\section*{Model and conventions}

One mechanical mode of a Si optomechanical crystal is modelled as an undamped oscillator of mass $m$ and angular frequency $\Omega$:
\begin{equation}
H_0=\frac{p^2}{2m}+\frac{m\Omega^2x^2}{2},\qquad [x,p]=i\hbar,\qquad x_z=\sqrt{\frac{\hbar}{2m\Omega}} .
\end{equation}
Its quadratures are the explicitly time-dependent observables
\begin{equation}\label{eq:quad}
X_1=x\cos\Omega t-\frac{p}{m\Omega}\sin\Omega t,\qquad
X_2=x\sin\Omega t+\frac{p}{m\Omega}\cos\Omega t ,
\end{equation}
so that $x=X_1\cos\Omega t+X_2\sin\Omega t$ and $[X_1,X_2]=2ix_z^2$. The uncoupled evolution of an observable $A$ is written $A_I(t)=e^{iH_0t/\hbar}Ae^{-iH_0t/\hbar}$.

The meter is an optical mode $c$ of frequency $\omega_c$ and energy decay rate $\kappa$, described in the frame rotating at $\omega_c$. Radiation pressure couples it through $-\hbar g_0\,c^\dagger c\,x/x_z$. Two equal tones at $\omega_c\pm\Omega$ are phased so that $c=2\alpha\cos\Omega t+a$, with $\alpha$ real and $[a,a^\dagger]=1$.

Linearise by dropping $a^\dagger a$ from the coupling. The term without $a$ or $a^\dagger$ is a classical force; in linear equations it shifts means and no variance, so it is left out. With $G=g_0\alpha$ and $Q=a+a^\dagger$, there remains a coupling modulated at $\Omega$:
\begin{equation}\label{eq:V}
V=-\frac{2\hbar G}{x_z}\,Q\,x\cos\Omega t
=-\frac{\hbar G}{x_z}\,Q\,\bigl[X_1(1+\cos2\Omega t)+X_2\sin2\Omega t\bigr].
\end{equation}
At $t=0$ the mode $a$ is in its vacuum and uncorrelated with the oscillator. Its input is white vacuum noise. Variances are unconditional, that is, taken in the state averaged over measurement records.

\section*{Result}

(i) Continuous quantum non-demolition (QND) monitoring of $A$ is monitoring that leaves later values of $A$ undisturbed. The necessary and sufficient condition is
\begin{equation}\label{eq:qnd}
[A_I(t),A_I(t')]=0\quad\text{for all } t,t' .
\end{equation}

(ii) Position fails and $X_1$ passes:
\begin{equation}\label{eq:comm}
[x_I(t),x_I(t')]=\frac{i\hbar}{m\Omega}\sin\Omega(t'-t),\qquad
[X_{1I}(t),X_{1I}(t')]=0 .
\end{equation}

(iii) Let $R_j$ be $d\,\mathrm{Var}X_j/dt$ under \eqref{eq:V}, taken at $\kappa t\gg1$ and averaged over the period $\pi/\Omega$. Define
\begin{equation}\label{eq:Gamma}
\Gamma(\omega)=\frac{G^2\kappa}{\omega^2+\kappa^2/4},\qquad
\Gamma_0=\Gamma(0)=\frac{4G^2}{\kappa},\qquad \Gamma_2=\Gamma(2\Omega).
\end{equation}
Then
\begin{equation}\label{eq:rates}
R_1=2x_z^2\Gamma_2,\qquad R_2=x_z^2(4\Gamma_0+2\Gamma_2),\qquad
\frac{R_1}{R_2}=\frac{\kappa^2}{3\kappa^2+32\Omega^2}.
\end{equation}
For $\kappa\ll\Omega$ the back-action goes to $X_2$, up to a fraction $(\kappa/\Omega)^2/32$ at leading order. For $\kappa\gg\Omega$ the ratio tends to $1/3$, so evasion needs a narrow cavity as well as the modulation.

For a model crystal assume $\Omega/2\pi=5$ GHz, $\kappa/2\pi=0.5$ GHz, $g_0/2\pi=1$ MHz and $\alpha^2=25$ photons per tone. Then $G/2\pi=5$ MHz, $\Gamma_0/2\pi=200$ kHz and $\Gamma_2/2\pi=125$ Hz, giving $R_2/R_1=3203$. In this model the time $x_z^2/R_j$ needed to add one zero-point variance is 199 ns for $X_2$ and 0.637 ms for $X_1$. The shorter time equals $625/\kappa$, so both satisfy $\kappa t\gg1$.

The full ratio $R_1/R_2$ of \eqref{eq:rates} is compared in the figure with its narrow-cavity form $(\kappa/\Omega)^2/32$ and its broad-cavity limit $1/3$, as a function of $\kappa/\Omega$, the only parameter on which it depends. It follows the quadratic law at small $\kappa/\Omega$ and levels off around $\kappa/\Omega=3.3$, where the two limits cross. The model crystal, at $\kappa/\Omega=0.1$, lies well inside the quadratic regime.

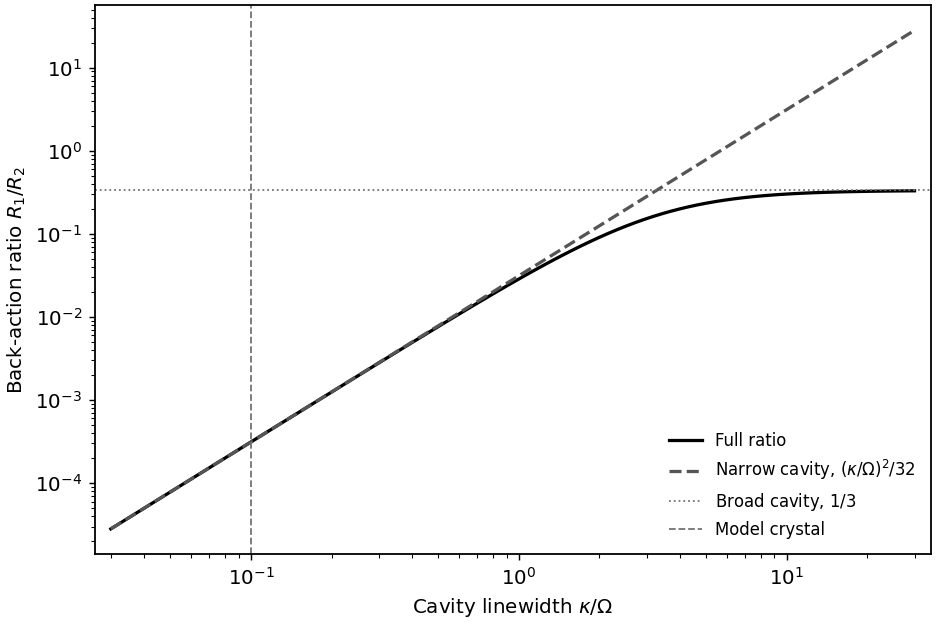

\section*{Route A: Heisenberg equations and force noise}

\subsection*{The condition}

Couple $A$ to a meter force $f$ through $-Af(t)$. Here QND means that the Heisenberg operator $A_H(t)$ does not depend on $f$. With $\mathcal T$ for time ordering,
\begin{equation}
A_H(t)=U^\dagger A_I(t)U,\qquad
U=\mathcal T\exp\Bigl[\frac{i}{\hbar}\int_0^t A_I(t')f(t')\,dt'\Bigr].
\end{equation}
To first order in $f$,
\begin{equation}\label{eq:resp}
A_H(t)=A_I(t)+\frac{i}{\hbar}\int_0^t[A_I(t),A_I(t')]\,f(t')\,dt' .
\end{equation}
Take for $f$ a weak, short classical pulse at any $t'<t$. The correction vanishes for all such pulses just when \eqref{eq:qnd} holds, which proves necessity. Conversely, under \eqref{eq:qnd} every factor in $U$ commutes with $A_I(t)$, also when $f$ is a meter operator. Then $A_H=A_I$ to all orders, which proves sufficiency.

\subsection*{Position and quadrature}

The free equations $\dot x=p/m$, $\dot p=-m\Omega^2x$ give
\begin{equation}
x_I(t)=x\cos\Omega t+\frac{p}{m\Omega}\sin\Omega t,\qquad p_I(t)=m\dot x_I(t).
\end{equation}
Hence
\begin{equation}
[x_I(t),x_I(t')]=\frac{i\hbar}{m\Omega}\bigl(\cos\Omega t\sin\Omega t'-\sin\Omega t\cos\Omega t'\bigr),
\end{equation}
the first relation of \eqref{eq:comm}. The kernel in \eqref{eq:resp} is then $\sin\Omega(t-t')/m\Omega$: the meter force returns in later positions. Inserting $x_I$ and $p_I$ in \eqref{eq:quad} gives $X_{1I}(t)=x$, the initial position. A constant operator commutes with itself, which is the second relation.

\subsection*{Back-action}

From here on, operators in this route are Heisenberg operators. A force $f$ added to $\dot p$ gives, by \eqref{eq:quad},
\begin{equation}
\dot X_1=-\frac{f}{m\Omega}\sin\Omega t,\qquad \dot X_2=\frac{f}{m\Omega}\cos\Omega t .
\end{equation}
The coupling \eqref{eq:V} has $f=(2\hbar G/x_z)\,Q\cos\Omega t$. With $\hbar/m\Omega=2x_z^2$,
\begin{equation}\label{eq:Xdot}
\dot X_j=2Gx_z\,u_j(t)\,Q,\qquad u_1=-\sin2\Omega t,\qquad u_2=1+\cos2\Omega t .
\end{equation}
The weight $u_2$ has a constant part and $u_1$ has none.

Define $Y=i(a^\dagger-a)$, so that $[Q,Y]=2i$. The Langevin equations of the cavity are
\begin{equation}\label{eq:Q}
\dot Q=-\frac{\kappa}{2}Q+\sqrt\kappa\,Q_{\rm in},\qquad
\langle Q_{\rm in}(t)Q_{\rm in}(t')\rangle=\delta(t-t'),
\end{equation}
\begin{equation}
\dot Y=-\frac{\kappa}{2}Y+\sqrt\kappa\,Y_{\rm in}
+\frac{2G}{x_z}\bigl[X_1(1+\cos2\Omega t)+X_2\sin2\Omega t\bigr].
\end{equation}
The unmodulated drive of $Y$ is proportional to $X_1$, so reading $Y$ monitors $X_1$. No mechanical operator enters \eqref{eq:Q}, because $[V,Q]=0$. Integrating it with $\langle Q(0)^2\rangle=1$ gives, for $\tau\ge0$,
\begin{equation}
\langle Q(t+\tau)Q(t)\rangle
=e^{-\kappa(2t+\tau)/2}\Bigl[1+\kappa\int_0^te^{\kappa s}ds\Bigr]=e^{-\kappa\tau/2},
\end{equation}
and the same for the opposite order.

The force has zero mean and is uncorrelated with $X_j(0)$. Integrate \eqref{eq:Xdot}, square and take the expectation:
\begin{equation}
\mathrm{Var}X_j(t)=\mathrm{Var}X_j(0)+4G^2x_z^2\int_0^t\!\!\int_0^t u_j(s)u_j(s')\,e^{-\kappa|s-s'|/2}\,ds\,ds' .
\end{equation}
Differentiate:
\begin{equation}
\frac{d}{dt}\mathrm{Var}X_j=8G^2x_z^2\int_0^t u_j(t)u_j(t-\tau)\,e^{-\kappa\tau/2}\,d\tau .
\end{equation}
For $\kappa t\gg1$ the upper limit goes to infinity. The period averages over $t$ are
\begin{equation}
\overline{u_1(t)u_1(t-\tau)}=\tfrac12\cos2\Omega\tau,\qquad
\overline{u_2(t)u_2(t-\tau)}=1+\tfrac12\cos2\Omega\tau .
\end{equation}
Since $G^2\int_0^\infty e^{-\kappa\tau/2}\cos\omega\tau\,d\tau=\Gamma(\omega)/2$,
\begin{equation}
R_1=8x_z^2\,\frac{\Gamma_2}{4},\qquad
R_2=8x_z^2\Bigl(\frac{\Gamma_0}{2}+\frac{\Gamma_2}{4}\Bigr).
\end{equation}
With $\Gamma_2/\Gamma_0=\kappa^2/(\kappa^2+16\Omega^2)$ this is \eqref{eq:rates}. Thus $X_1$ is driven by the noise of $Q$ at $2\Omega$, which the cavity filters.

\section*{Route B: measurement operators and master equation}

\subsection*{The condition}

Let $\rho$ be the oscillator state in the interaction picture. A reading of $A'=A_I(t')$ with outcome $r$ and resolution $\sigma$ has the measurement operator
\begin{equation}
M_r=(2\pi\sigma^2)^{-1/4}\exp\bigl[-(r-A')^2/4\sigma^2\bigr].
\end{equation}
Averaging $M_r\rho M_r$ over $r$ multiplies the element of $\rho$ between eigenvalues $\lambda,\lambda'$ of $A'$ by $e^{-(\lambda-\lambda')^2/8\sigma^2}$. Writing this factor as a Fourier integral gives
\begin{equation}\label{eq:channel}
\rho'=\int w(k)\,e^{ikA'}\rho\,e^{-ikA'}\,dk,\qquad
w(k)=\sqrt{\frac{2\sigma^2}{\pi}}\,e^{-2\sigma^2k^2}.
\end{equation}
The weight $w$ has variance $1/4\sigma^2$, so to first order in $1/\sigma^2$
\begin{equation}\label{eq:weak}
\rho'-\rho=-\frac{1}{8\sigma^2}[A',[A',\rho]] .
\end{equation}
Continuous monitoring is the limit of readings spaced by $\Delta t\to0$ with $1/\sigma^2\propto\Delta t$.

Here QND means that each reading leaves the distribution of every later $A_I(t)$ unchanged, for every state. That distribution is fixed by the means of the unitaries $W=e^{i\ell A_I(t)}$, $\ell$ real. By \eqref{eq:channel} the requirement is
\begin{equation}
\int w(k)\,W_k\,dk=W,\qquad W_k=e^{-ikA'}We^{ikA'} .
\end{equation}
For any unit vector $\psi$ it implies
\begin{equation}
\int w(k)\,\|(W_k-W)\psi\|^2dk
=2-2\,\mathrm{Re}\int w(k)\,\langle W\psi|W_k\psi\rangle\,dk=0 .
\end{equation}
Since $w>0$, $W_k=W$ for all $k$ and $\ell$. The mixed derivative at $k=\ell=0$ gives \eqref{eq:qnd}. Conversely, if the observables commute, then $W_k=W$ for each reading, and any sequence of readings preserves the distribution.

\subsection*{Position and quadrature}

Introduce ladder operators by $x=x_z(b+b^\dagger)$ and $p=im\Omega x_z(b^\dagger-b)$. The operator $b$ lowers the energy by $\hbar\Omega$, so $b_I(t)=be^{-i\Omega t}$ and
\begin{equation}
[x_I(t),x_I(t')]=x_z^2\bigl(e^{i\Omega(t'-t)}-e^{-i\Omega(t'-t)}\bigr)=2ix_z^2\sin\Omega(t'-t).
\end{equation}
Equation \eqref{eq:quad} reads $X_1=x_z(be^{i\Omega t}+b^\dagger e^{-i\Omega t})$, and its explicit phases cancel those of the free evolution. The same holds for $X_2$:
\begin{equation}
X_{1I}=x_z(b+b^\dagger),\qquad X_{2I}=ix_z(b^\dagger-b).
\end{equation}
Both are constant, which completes \eqref{eq:comm}. Their index $I$ is dropped below.

\subsection*{Back-action}

In the interaction picture $V=-\hbar GQB(t)$, with
\begin{equation}
B(t)=(b+b^\dagger)+be^{-2i\Omega t}+b^\dagger e^{2i\Omega t}.
\end{equation}
The joint state $\varrho$ of cavity and oscillator obeys the Lindblad equation
\begin{equation}
\dot\varrho=iG[QB,\varrho]+\kappa\bigl(a\varrho a^\dagger-\tfrac12a^\dagger a\varrho-\tfrac12\varrho a^\dagger a\bigr).
\end{equation}
Tracing over the cavity gives $\dot\rho=iG[B,\mathrm{Tr}_c(Q\varrho)]$. Let $\varrho_{nn'}$ be the blocks of $\varrho$ in photon number. To first order in $G$,
\begin{equation}
\mathrm{Tr}_c(Q\varrho)=\varrho_{10}+\varrho_{10}^\dagger,\qquad
\dot\varrho_{10}=-\frac{\kappa}{2}\varrho_{10}+iGB\rho .
\end{equation}
For $\kappa t\gg1$, with $\rho$ held constant over a time $1/\kappa$, the solution is $\varrho_{10}=iG\tilde B\rho$, where
\begin{equation}
\tilde B=\int_0^\infty e^{-\kappa\tau/2}B(t-\tau)\,d\tau
=\frac{2}{\kappa}(b+b^\dagger)+\frac{be^{-2i\Omega t}}{\kappa/2-2i\Omega}+\frac{b^\dagger e^{2i\Omega t}}{\kappa/2+2i\Omega}.
\end{equation}
This operator is Hermitian, so $\dot\rho=-G^2[B,[\tilde B,\rho]]$.

Average over a period at fixed $\rho$; the products whose phases cancel survive:
\begin{equation}
\dot\rho=-\frac{\Gamma_0}{2x_z^2}[X_1,[X_1,\rho]]
-\frac{G^2\,[b^\dagger,[b,\rho]]}{\kappa/2-2i\Omega}
-\frac{G^2\,[b,[b^\dagger,\rho]]}{\kappa/2+2i\Omega}.
\end{equation}
Because $[b,b^\dagger]=1$, the Jacobi identity makes the last two double commutators equal. Each is $\sum_j[X_j,[X_j,\rho]]/4x_z^2$, and their coefficients add to $-\Gamma_2$. Therefore
\begin{equation}\label{eq:me}
\dot\rho=-\frac{2\Gamma_0+\Gamma_2}{4x_z^2}[X_1,[X_1,\rho]]-\frac{\Gamma_2}{4x_z^2}[X_2,[X_2,\rho]] .
\end{equation}
By \eqref{eq:weak}, this is continuous monitoring of $X_1$ together with weaker monitoring of $X_2$.

The commutator $[X_1,X_2]$ is a number, so \eqref{eq:me} conserves both means. For the second moments use
\begin{equation}
[X_2,[X_2,X_1^2]]=[X_1,[X_1,X_2^2]]=-8x_z^4 .
\end{equation}
This gives $R_1=2x_z^2\Gamma_2$ and $R_2=2x_z^2(2\Gamma_0+\Gamma_2)$, again \eqref{eq:rates}. The residual back-action on $X_1$ comes from the weaker monitoring of $X_2$.

\section*{What each route assumes}

\textbf{Both.} The condition \eqref{eq:qnd} needs no particular $H_0$; the commutators \eqref{eq:comm} need a harmonic one. The rates are derived for an undamped oscillator, the linearised coupling \eqref{eq:V} with equal tones at $\omega_c\pm\Omega$, white vacuum input, an uncorrelated initial state, $\kappa t\gg1$ and a period average. Neither route assumes $\kappa\ll\Omega$; that inequality makes the ratio in \eqref{eq:rates} small.

\textbf{Route A.} The meter couples linearly to $A$, and QND is a statement about operators, for arbitrary force. No measurement postulate is used. The rates rest on linear equations of motion and on $[V,Q]=0$, which makes the force noise independent of the oscillator. There is no expansion in $G$.

\textbf{Route B.} Readings are instantaneous and Gaussian, and QND is a statement about distributions, for arbitrary state. The cavity is eliminated at second order in $G$, under the premises $G\ll\kappa$ and $G^2\langle B^2\rangle\ll\kappa^2$. Averaging at fixed $\rho$ adds $\Gamma_0\langle B^2\rangle\ll\Omega$. Under these premises the route yields the evolution \eqref{eq:me} of the whole mechanical state. Route A reaches the same rates without them, so within the linearised model higher orders in $G$ add nothing to $R_1$ and $R_2$.